# A thermometer made of light and darkness

An infrared detector made of platinum silicide on silicon passes a small current even in the dark. Heat lifts some positive charges over an energy barrier between the two materials. Light can lift them too, if each photon brings enough energy. So one barrier can be examined in two ways: with a current meter in the dark, or with a lamp of adjustable colour.

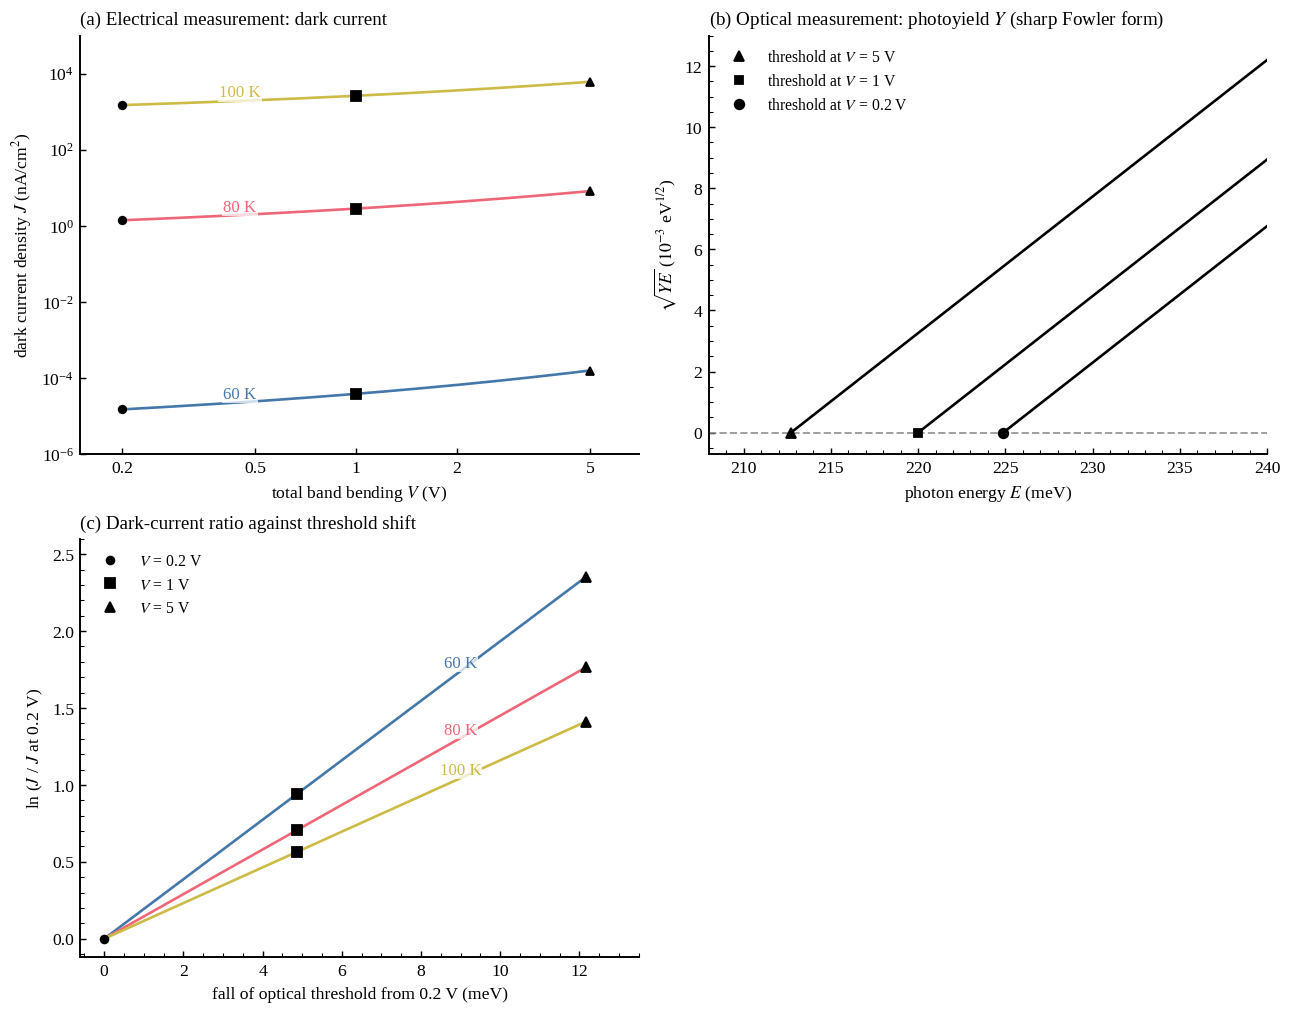

## Two views of one barrier

These curves are calculated for a model detector with typical material values. Raising the voltage $V$ across the silicon next to the contact strengthens the electric field there, which lowers the barrier slightly.

In panel (b), the light response is plotted so that it forms a straight line, starting at the smallest photon energy that works. Follow the dashed line from the circle to the triangle: that distance is how far the barrier drops between 0.2 V and 5 V. In panel (a), the same change of voltage raises the dark current, about tenfold at 60 K but only about fourfold at 100 K. Why does one drop have different effects?

## Counting in portions of heat

Heat has a natural portion of energy, $kT$: Boltzmann's constant times the absolute temperature. Each time the barrier falls by one portion, the dark current grows by a factor of $e\approx2.72$. In the cold the portions are smaller, so the same drop contains more of them.

Panel (c) does the counting: its height is the number of portions. Divide the distance you found in (b) by the height of the blue line's triangle, and one portion comes out at about 5.2 meV. With $k=0.0862$ meV/K, that means 60 K. A shift in colour and a ratio of currents have given a temperature, and the detector's area was never needed.

The match is perfect here because the model uses one sharp, uniform barrier for both measurements. In a real detector, current leaking around the edges could spoil it.